\section*{Delayed smoothing of scallops by a conformal liner}

\textbf{Student.} Suppose the wall of a via is scalloped and we coat it with a liner that grows equally fast everywhere. Each hollow receives material from both sides. Shouldn't the peak-to-valley depth fall from the first layer onwards?

\textbf{Lecturer.} It keeps its initial value until the liner is as thick as the radius of the scallop arcs, and it falls after that. We shall derive this from three premises.

First, the section of the bare wall is an endless row of identical circular arcs, hollowed into the substrate and meeting in sharp cusps that point into the opening. The cusps are a pitch $p$ apart, each arc has depth $s$ with $0<s\le p/2$, and the wall does not vary in the direction perpendicular to the section.

Second, the liner is perfectly conformal: at thickness $h$ it fills all points of the opening whose distance from the substrate is at most $h$.

Third, the substrate keeps its shape, deposited material stays where it is, and the opening is wide enough that the liner does not meet the one growing from the opposite wall.

\textbf{Student.} I object to the second premise. A new layer grows on the previous layer, which has a different shape from the substrate. Why may you measure everything from the bare wall?

\textbf{Lecturer.} Because the two prescriptions give the same body. Deposit a thickness $h_1$, and then cover everything within $h_2$ of the result. By the triangle inequality, each covered point is within $h_1+h_2$ of the substrate. Conversely, take a point $P$ at a distance $d\le h_1+h_2$ from its nearest substrate point $Q$. The point of the segment $QP$ at distance $\min(d,h_1)$ from $Q$ belongs to the first layer, and it is within $h_2$ of $P$. So $P$ is covered. By induction, any number of thin layers equals one layer of their total thickness, and our task reduces to finding the distance $d(P)$ from a point to the bare wall.

\textbf{Student.} Then we need coordinates and the radius of an arc.

\textbf{Lecturer.} Let $x$ run along the wall and let $y$ point into the opening, with the cusps on the line $y=0$. Heights are values of $y$. Take one cell, $|x|\le p/2$, with cusps at $(\pm p/2,0)$ and the valley at $(0,-s)$. By symmetry the centre of the arc is a point $C=(0,c)$. The valley lies a radius $R$ below it, so $c=R-s$. The cusps lie on the same circle, so
\begin{equation}
R^2=\frac{p^2}{4}+c^2=\frac{p^2}{4}+(R-s)^2 .
\label{eq:pyth}
\end{equation}
The terms $R^2$ cancel and leave $2Rs=p^2/4+s^2$. Hence
\begin{equation}
R=\frac{p^2/4+s^2}{2s},\qquad c=\frac{p^2/4-s^2}{2s}.
\label{eq:R}
\end{equation}
The condition $s\le p/2$ is the statement $c\ge 0$: the arc is at most a semicircle and has no overhang. The substrate is therefore the region $y\le y_0(x)$, where
\begin{equation}
y_0(x)=c-\sqrt{R^2-x^2},\qquad |x|\le \frac p2 ,
\label{eq:wall}
\end{equation}
repeated with period $p$. Seen from $C$, the arc extends through an angle $\theta\le\pi/2$ on either side of the downward direction, with
\begin{equation}
\sin\theta=\frac{p}{2R},\qquad \cos\theta=\frac{c}{R}.
\label{eq:theta}
\end{equation}

\textbf{Student.} You have picked one cell, but a thick liner reaches across many pitches. Couldn't the nearest substrate point belong to another scallop?

\textbf{Lecturer.} The substrate is symmetric under reflection in each line $x=\pm p/2$. Let $P$ lie in our cell and let $Q$ be a substrate point beyond one of those lines. The mirror image of $Q$ in that line is also a substrate point. It has the same height, and it is on the same side of the line as $P$, so it is no farther from $P$ than $Q$ is. Repeating the reflection brings the point into our cell without increasing its distance. It is therefore enough to search our own arc, including its two end points.

Use polar coordinates about $C$, with angles measured from the downward direction and positive towards increasing $x$. Write $P=C+\rho\,(\sin\psi,-\cos\psi)$ with $|\psi|\le\pi$, and write a point of the arc as $Q=C+R\,(\sin\varphi,-\cos\varphi)$ with $|\varphi|\le\theta$. The law of cosines gives
\begin{equation}
|PQ|^2=R^2+\rho^2-2R\rho\cos(\psi-\varphi).
\label{eq:cos}
\end{equation}
The nearest point is the one that makes $\cos(\psi-\varphi)$ largest.

\textbf{Student.} That is $\varphi=\psi$, which gives the distance $R-\rho$. So the liner surface is a smaller circle about the same centre.

\textbf{Lecturer.} That choice is available when $|\psi|\le\theta$, that is, in the sector bounded by the arc and the two radii from $C$ to the cusps. Now take $\theta<\psi\le\pi$. As $\varphi$ runs along the arc, $\psi-\varphi$ stays strictly between $0$ and $2\pi$, where the cosine has no local maximum. The largest value is then at an end of the arc. Since
\begin{equation}
\cos(\psi-\theta)-\cos(\psi+\theta)=2\sin\psi\,\sin\theta\ge 0 ,
\end{equation}
it is at $\varphi=\theta$, the right-hand cusp. Negative $\psi$ gives the left-hand cusp in the same way. For a point $P=(x,y)$ of the opening in our cell we thus have
\begin{equation}
d(P)=
\begin{cases}
R-\rho, & |\psi|\le\theta,\\[4pt]
\sqrt{(p/2-|x|)^2+y^2}, & |\psi|>\theta .
\end{cases}
\label{eq:dist}
\end{equation}
Your smaller circle describes the first region. In the second, the liner grows as a circle about a cusp.

\textbf{Student.} Before you speak of peaks and valleys, how do you know that the coated surface has a single height at each $x$?

\textbf{Lecturer.} If a point is covered, so is each point below it, because its nearest substrate point, moved down by the same amount, is still in the substrate. The coated body is therefore a region $y\le Y(x)$, and by the continuity of $d$ its upper boundary satisfies $d=h$. We define the peak-to-valley depth as
\begin{equation}
D(h)=\max_x Y(x)-\min_x Y(x).
\label{eq:def}
\end{equation}

Start with $0<h<R$. Inside the sector, $d=h$ means $\rho=R-h$, a concave arc about $C$. Outside it, $d=h$ is a convex cap of radius $h$ about each cusp; we take the positive root for $y$, because this part of the cell lies above the two bounding radii. The pieces meet on those radii, at a distance $h$ from the cusp and $R-h$ from $C$. By \eqref{eq:theta} the junctions are at $|x|=x_j$, with
\begin{equation}
x_j=(R-h)\sin\theta=\frac p2\left(1-\frac hR\right).
\label{eq:xj}
\end{equation}
The whole profile is
\begin{equation}
Y(x)=
\begin{cases}
c-\sqrt{(R-h)^2-x^2}, & |x|\le x_j,\\[4pt]
\sqrt{h^2-(p/2-|x|)^2}, & x_j\le |x|\le p/2 .
\end{cases}
\label{eq:thin}
\end{equation}
At a junction both expressions equal $h\cos\theta$. Both circles have their centres on the bounding radius, so they also share a tangent there, inclined at $\theta$ to the $x$ axis.

Each piece of \eqref{eq:thin} rises with $|x|$. The maximum is therefore $Y(\pm p/2)=h$, and the minimum is $Y(0)=c-(R-h)=h-s$. Subtracting,
\begin{equation}
D(h)=h-(h-s)=s,\qquad h<R .
\label{eq:plateau}
\end{equation}
Peak and valley both have normals along $y$, both advance by $h$, and their difference is unchanged.

\textbf{Student.} But the hollow is shrinking. Growth that converges into it ought to pile up somewhere. Where does that material go?

\textbf{Lecturer.} The premise fixes the thickness added to each element of surface, so a shorter arc receives less material. We can do the accounting in the section. The concave arc has radius $R-h$ and angle $2\theta$. The two half-caps in the cell each have radius $h$ and angle $\theta$. The length of the profile per pitch is
\begin{equation}
L=2\theta(R-h)+2\theta h=2\theta R ,
\label{eq:length}
\end{equation}
independent of $h$: the caps gain the length that the hollow loses. The liner itself consists of an annular sector and two circular sectors, with total area
\begin{equation}
A=\theta\left[R^2-(R-h)^2\right]+\theta h^2=2\theta Rh=Lh .
\label{eq:area}
\end{equation}
The area is the thickness times the length of the bare wall, with no surplus left to raise the valley.

\textbf{Student.} Then does a thin liner change anything about the shape?

\textbf{Lecturer.} It changes the curvature. A sharp cusp becomes a cap of radius $h$, while the radius of the valley falls from $R$ to $R-h$. By \eqref{eq:xj} the caps occupy the fraction $1-2x_j/p=h/R$ of the pitch. The inclination of the surface increases from zero at the valley to $\theta$ at the junction and returns to zero at the peak, so the steepest inclination is still $\theta$. The depth, the profile length and the steepest inclination are all preserved while the peaks are rounded and the valleys tighten.

\textbf{Student.} I still doubt the threshold. Neighbouring cusps are $p$ apart, so their circles touch when $h=p/2$. Shouldn't the filling begin there?

\textbf{Lecturer.} For $h\ge p/2$ those circles do meet above the valley, at the height $\sqrt{h^2-p^2/4}$. Compare this with $h-s$, the height reached by growth from the bottom of the valley. Both heights are non-negative, since $h\ge p/2\ge s$, so we may compare their squares. Using \eqref{eq:R},
\begin{equation}
(h-s)^2-\left(h^2-\frac{p^2}{4}\right)=\frac{p^2}{4}+s^2-2hs=2s\,(R-h).
\label{eq:race}
\end{equation}
For $h<R$ the right-hand side is positive, and the meeting point of the cusp circles is buried in the liner. It reaches the surface at $h=R$, when the concave arc has shrunk to the point $C$.

\textbf{Student.} And beyond that your radius $R-h$ is negative.

\textbf{Lecturer.} Beyond that we return to \eqref{eq:dist}. Inside the sector $d\le R$, so for $h\ge R$ the entire sector is filled. The surface then consists of the caps:
\begin{equation}
Y(x)=\sqrt{h^2-(p/2-|x|)^2},\qquad |x|\le \frac p2 .
\label{eq:thick}
\end{equation}
The root is real throughout the cell, because \eqref{eq:pyth} gives $R\ge p/2$. This profile also rises with $|x|$, from $\sqrt{h^2-p^2/4}$ at $x=0$ to $h$ above the cusps. Together with \eqref{eq:plateau}, this gives the result
\begin{equation}
D(h)=
\begin{cases}
s, & 0\le h\le R,\\[4pt]
h-\sqrt{h^2-p^2/4}, & h\ge R,
\end{cases}
\qquad R=\frac{p^2/4+s^2}{2s}.
\label{eq:result}
\end{equation}
The branches agree at $h=R$. There $\sqrt{R^2-p^2/4}=|c|=c$, where we use $s\le p/2$ again, and $R-c=s$.

\textbf{Student.} The growth rate is still the same everywhere. How can the valley now gain on the peak?

\textbf{Lecturer.} The valley is now a crease where two caps intersect. Each flank is inclined there at an angle $\beta$ to the $x$ axis, with $\sin\beta=p/(2h)$. When a flank advances by $dh$ along its normal, its intersection with the line $x=0$ rises by $dh/\cos\beta$, while the peak rises by $dh$. Differentiating \eqref{eq:result} gives the same rate:
\begin{equation}
\frac{dD}{dh}=1-\frac{h}{\sqrt{h^2-p^2/4}}=1-\frac{1}{\cos\beta}<0,\qquad h>R .
\label{eq:rate}
\end{equation}
For $s<p/2$ the derivative jumps at $h=R$ from zero to $1-R/c=-s/c$. Smoothing begins when the crease forms.

\textbf{Student.} A difference of two growing terms hides the trend. How fast does the depth fall, and with what error if we simplify the expression?

\textbf{Lecturer.} On the second branch, square $h-D=\sqrt{h^2-p^2/4}$. The terms $h^2$ cancel, leaving
\begin{equation}
D\,(2h-D)=\frac{p^2}{4},
\label{eq:chord}
\end{equation}
and division by $2h$ gives
\begin{equation}
\frac{p^2}{8h}=D\left(1-\frac{D}{2h}\right).
\label{eq:error}
\end{equation}
So the estimate
\begin{equation}
D\approx\frac{p^2}{8h},\qquad h\ge R,
\label{eq:approx}
\end{equation}
falls short of the depth by the fraction $D/(2h)$ of that depth. Since $D\le s$ and $h\ge R$, this fraction is at most $s/(2R)$, and it tends to zero as $h$ grows. The depth thus decays in inverse proportion to the thickness at large $h$. By \eqref{eq:chord} it does not vanish at any finite thickness.

\textbf{Student.} The second branch contains no $s$. Surely a shallow scallop should be easier to smooth than a deep one of the same pitch?

\textbf{Lecturer.} Once the sector is filled, the nearest substrate point to each point of the surface is a cusp, and the positions of the cusps are fixed by $p$. The initial depth decides when this regime begins. From \eqref{eq:R},
\begin{equation}
\frac{\partial R}{\partial s}=\frac12-\frac{p^2}{8s^2}\le 0,\qquad 0<s\le\frac p2 .
\label{eq:dRds}
\end{equation}
A shallower scallop therefore waits longer: it keeps its depth until the common curve $h-\sqrt{h^2-p^2/4}$ has come down to $s$. The smallest threshold is $R=p/2$, reached for semicircular scallops, so a liner thinner than half the pitch leaves the depth unchanged for every allowed $s$.

Compare deep and shallow scallops in the plot, which shows the depth \eqref{eq:result} against the liner thickness for $s$ of 120, 60 and 30~nm at a fixed pitch of 300~nm. Each curve stays flat beyond $h=p/2$, up to its own threshold $h=R$, and there joins the common falling curve, the shallowest scallop last. The estimate $p^2/(8h)$ lies below this common curve and approaches it as $h$ grows.

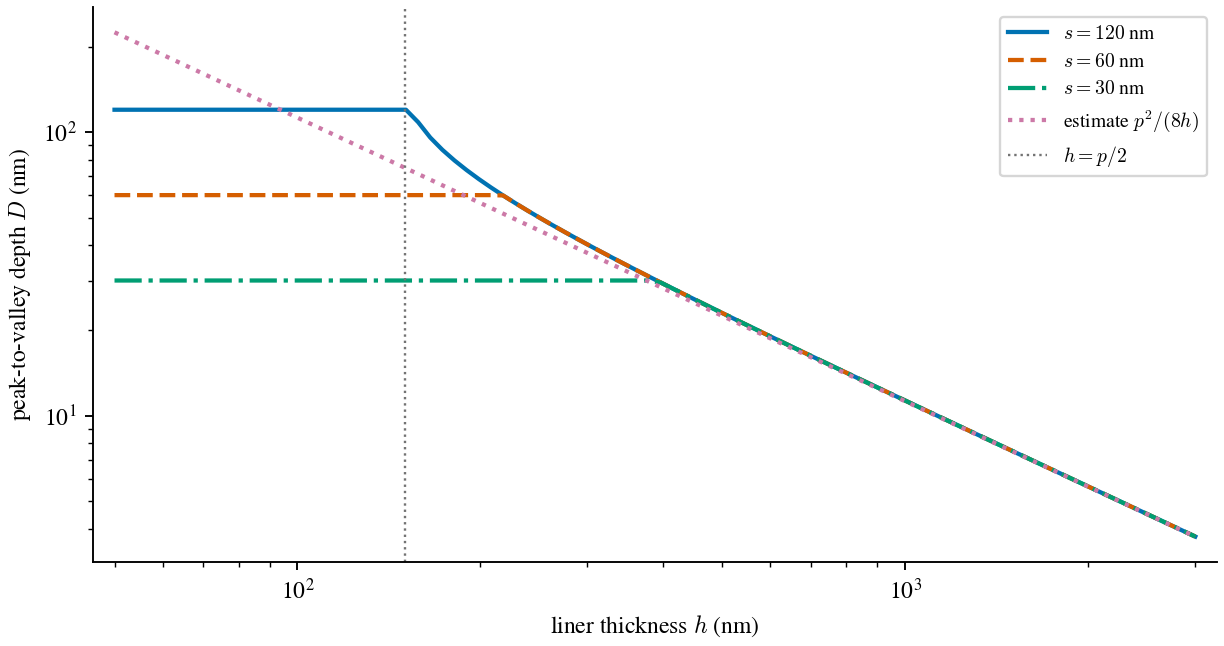

To reach a target depth $D_*<s$, solve \eqref{eq:chord} for the thickness:
\begin{equation}
h_*=\frac{p^2/4+D_*^2}{2D_*}.
\label{eq:target}
\end{equation}
This is the expression for $R$ with $D_*$ in place of $s$. By \eqref{eq:dRds} it exceeds $R$, so it does lie on the branch from which we derived it.

\textbf{Student.} All of this is for a straight wall. A via is round, and its scallops are rings. Doesn't the second curvature alter the depth?

\textbf{Lecturer.} Replace the straight wall by the surface of revolution of the same profile, with the cusps at a distance $a$ from the axis, so that the radial coordinate is $r=a-y$. Two points with axial positions $x,x'$, radii $r,r'$ and azimuths differing by $\chi$ have the squared separation
\begin{equation}
(x-x')^2+(r-r')^2+2rr'(1-\cos\chi).
\label{eq:round}
\end{equation}
The last term is non-negative and vanishes at $\chi=0$. The substrate has the same section at every azimuth, so a nearest substrate point lies in the same meridian half-plane as $P$, where \eqref{eq:round} is the planar squared distance. Equations \eqref{eq:dist} and \eqref{eq:result} therefore carry over unchanged. The third premise becomes $h<a$, which keeps the via open at its narrowest rings.

\textbf{Student.} Then take 50~nm of Al$_2$O$_3$ on scallops of pitch 300~nm and depth 30~nm. The liner is thicker than the scallops are deep. Is none of the depth removed?

\textbf{Lecturer.} We assume that this liner is perfectly conformal and that the via stays open at each thickness considered. The numbers then belong to the geometric model, and no material property of Al$_2$O$_3$ enters. The depth is below half the pitch, as required, and \eqref{eq:R} and \eqref{eq:theta} give a radius $R$ of 390~nm and an angle $\theta$ of 22.6 degrees.

The ratio $h/R$ is 0.128, so we are on the first branch of \eqref{eq:result}. The cusps have become caps of radius 50~nm, and the valley radius has fallen to 340~nm. The profile length per pitch remains 308~nm. Measured from the original line of cusps, the peaks stand at 50~nm and the valleys at 20~nm.

The depth would begin to fall at a thickness 7.8 times the present one. Halving it to 15.0~nm would take, by \eqref{eq:target}, a thickness of 757.5~nm. At that thickness the estimate \eqref{eq:approx} gives 14.85~nm, low by 0.99\,\%, as \eqref{eq:error} requires. With the 50~nm liner, the peak-to-valley depth is 30.0~nm, the same as on the bare wall.